ELASTIC COOLING OF AFTERGLOW ELECTRONS AT CONSTANT CROSS SECTION: LIMITS AND SCALING

Premises and conventions

A uniform plasma is switched off at t = 0. The electrons (mass m, temperature Te, initial value T0 > 0) stay Maxwellian without drift. The atoms (mass M, density N) are Maxwellian at a fixed temperature Tg. Elastic electron–atom collisions are the sole process that changes the mean electron energy. Their momentum-transfer cross section σ does not depend on speed, and m/M is kept to leading order. Temperatures are in kelvin and k is the Boltzmann constant.

Result

For T0 > Tg,

Te(t) = Tg coth²(at/2 + c), coth c = √(T0/Tg),
a = (8/3)(m/M) N σ v̄(Tg), v̄(Tg) = √(8kTg/(πm)).

Define θ = Te/Tg, θ0 = T0/Tg, u = √θ, u0 = √θ0 and τ = at. An equivalent form, which also covers T0 ≤ Tg, is

u = (1 + q)/(1 − q), q = q0 e^(−τ), q0 = (u0 − 1)/(u0 + 1).

Dimensional analysis

The seven quantities kTe, kT0, kTg, t, Nσ, m and M contain three dimensions, which leaves four groups: θ, θ0, m/M and Nσt√(kTg/m). The cooling rate is proportional to m/M at leading order, so the last two groups merge into τ. Hence θ = F(τ, θ0).

At fixed N, a ∝ Nσ m^(1/2) Tg^(1/2)/M. At fixed gas pressure p = NkTg, a ∝ pσ Tg^(−1/2): a hotter gas then gives a slower final relaxation.

Two times organise the limits:

t1 = 2/(a u0), t2 = 2/a, t2/t1 = √(T0/Tg).

At fixed N, t1 does not depend on Tg.

Regimes and leading corrections

1. Small τ (short time, or small Nσ at fixed time):
θ = θ0 − τ u0(θ0 − 1) + (τ²/4)(3θ0 − 1)(θ0 − 1) + …

2. Large τ (long time, or large Nσ at fixed time):
θ − 1 = 4q(1 + 2q + …).
The excess temperature decays as e^(−at).

3. Small Tg at fixed T0, N and t. With s = t/t1 and ε = Tg/T0,
Te = T0 (1 + s)^(−2) [1 + 2εs(3 + 3s + s²)/(3(1 + s)) + …].

4. Large Tg at fixed T0, N and t. Here q0 → −1 and τ → ∞, so the electrons are heated towards the gas temperature:
Te = Tg[1 − 4e^(−τ) + …].

5. Large T0 at fixed t > 0. With x = τ/2,
θ = coth²x − 2 coth x/(u0 sinh²x) + …
The initial temperature drops out, and Tg coth²(at/2) bounds Te from above for every T0.

6. Small T0 at fixed t > 0, taken after m/M → 0:
θ = tanh²x + 2u0 tanh x/cosh²x + …

7. Small contrast, T0 = Tg(1 + δ):
θ − 1 = δe^(−τ)[1 − (δ/2)(1 − e^(−τ)) + …].

8. Small m/M. The first correction multiplies the cooling rate by 1 + (m/M)[−2 + Tg/(2Te)].

Crossovers

In the cold-gas limit, Te has fallen to T0/4 at t = t1. That limiting curve, T0/(1 + t/t1)², reaches Tg at t = t2 − t1, so the gas temperature has to enter by then.

If T0 ≫ Tg, an intermediate range t1 ≪ t ≪ t2 exists, in which

kTe = [9πM²/(128 m(Nσt)²)] [1 − 2t1/t + (2/3)(t/t2)² + …].

The leading factor contains neither T0 nor Tg. The two corrections cancel at t* = (3 t1 t2²)^(1/3), which marks the passage from memory of T0 to influence of Tg. This time lies below t2 if T0 > 9Tg.

Numbers for a magnesium-vapour afterglow

The model vapour has atoms of mass 24.305 amu at p = 5 Pa and Tg = 800 K. The assumed cross section is σ = 10⁻¹⁸ m², and the assumed initial electron temperature is kT0 = 0.5 eV, or T0 = 5800 K. These give

N = 4.53 × 10²⁰ m⁻³
v̄(Tg) = 1.76 × 10⁵ m/s
a = 4790 s⁻¹
T0/Tg = 7.25
t1 = 0.155 ms
t2 = 0.418 ms
t* = 0.433 ms

Since t* exceeds t2, this model afterglow has no intermediate power-law range. The table compares the law with the leading terms of regimes 3 and 2.

t (ms) | Te, law (K) | T0/(1 + t/t1)² (K) | Tg(1 + 4q) (K)
0.05 | 3630 | 3320 | 1950
0.2 | 1630 | 1110 | 1360
1 | 812 | 105 | 812

Both leading terms are lower bounds for T0 > Tg and t > 0, as proved below. The excess Te − Tg falls to Tg/10 at t = 0.618 ms. Doubling the pressure at fixed Tg, T0 and σ halves this time, since θ depends on time through at alone.

When does each leading term describe the cooling of this model afterglow? The plot shows the full law and the leading terms of regimes 3 and 2 against time, at fixed p = 5 Pa, Tg = 800 K, σ = 10⁻¹⁸ m² and kT0 = 0.5 eV. The cold-gas term starts with the law but falls through Tg at t = 0.263 ms, whereas the late-time term starts far too low and then merges with the law as both approach Tg.

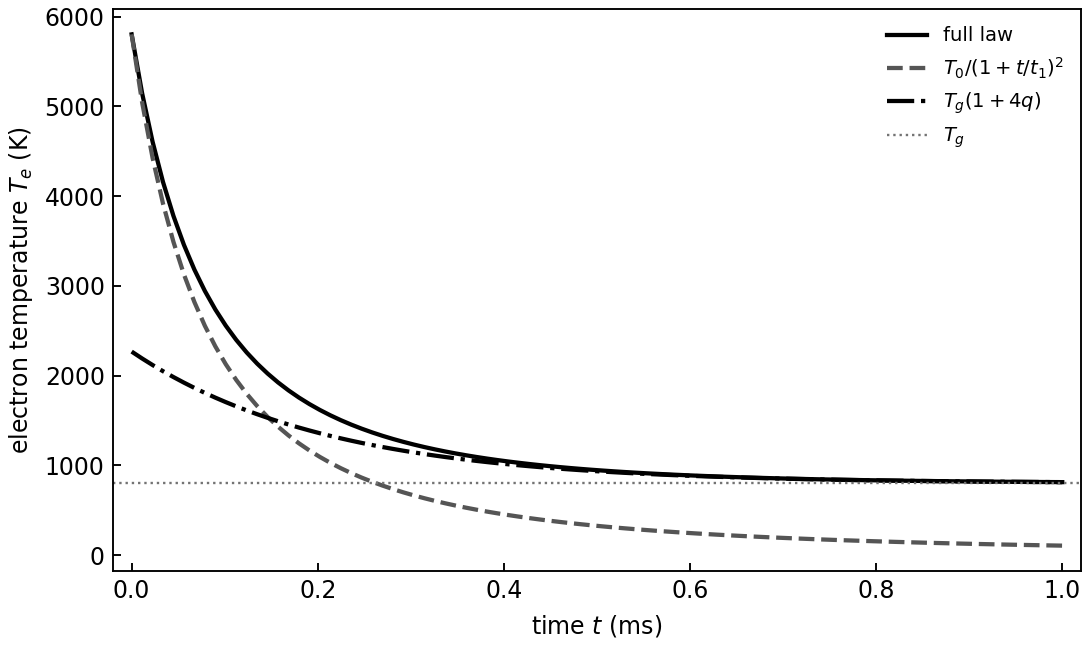

Proof of the cooling rate

Let v and w be the electron and atom velocities, g = v − w, V = (mv + Mw)/(m + M) and μ = mM/(m + M). An elastic collision turns g into g′ of equal length and leaves V unchanged. Since v = V + Mg/(m + M), the electron energy changes by μV·(g′ − g). Integration over scattering angles replaces g′ − g by −σg. Therefore

d(3kTe/2)/dt = −μNσ⟨|g| V·g⟩.

For two Maxwellians, V and g are jointly Gaussian. Each component of g has variance S = kTe/m + kTg/M, and the covariance of equal components of V and g is k(Te − Tg)/(m + M). The mean of V at fixed g is thus g k(Te − Tg)/[(m + M)S]. With ⟨|g|³⟩ = 4S⟨|g|⟩ and ⟨|g|⟩ = √(8S/π),

d(3kTe/2)/dt = −4[mM/(m + M)²] Nσ √(8S/π) k(Te − Tg).

Expansion in m/M at fixed Te/Tg gives the factor in regime 8. At leading order,

dTe/dt = −(8/3)(m/M)Nσ v̄(Te)(Te − Tg), or dθ/dt = −a√θ(θ − 1).

Proof of the law

With θ = u², division by 2u > 0 gives du/dt = −(a/2)(u² − 1). For q = (u − 1)/(u + 1) this becomes dq/dt = −aq, so q = q0 e^(−at). Solving for u gives the second form of the result. If u0 > 1, setting q0 = e^(−2c) gives the coth form.

Proof of the limits

Regime 1 follows from differentiating dθ/dt once more. Regimes 2 and 4 follow from θ − 1 = 4q/(1 − q)². The addition theorem gives

u = (u0 + tanh x)/(1 + u0 tanh x).

Regime 3 results from x = s√ε and tanh x = x − x³/3 + …; regimes 5 and 6 are its first-order expansions in 1/u0 and u0. Regime 7 uses q0 = (δ/4)(1 − δ/2 + …). The intermediate law follows from coth²y = 1/y² + 2/3 + … with y = t/t2 + c and c = 1/u0 + …

For the bounds, u > 1 implies d(1/u)/dt = (a/2)(1 − 1/u²) < a/2. Hence 1/u < 1/u0 + at/2 for t > 0, which is Te > T0/(1 + t/t1)². Also 0 < q < 1 implies 4q/(1 − q)² > 4q, which is Te > Tg(1 + 4q).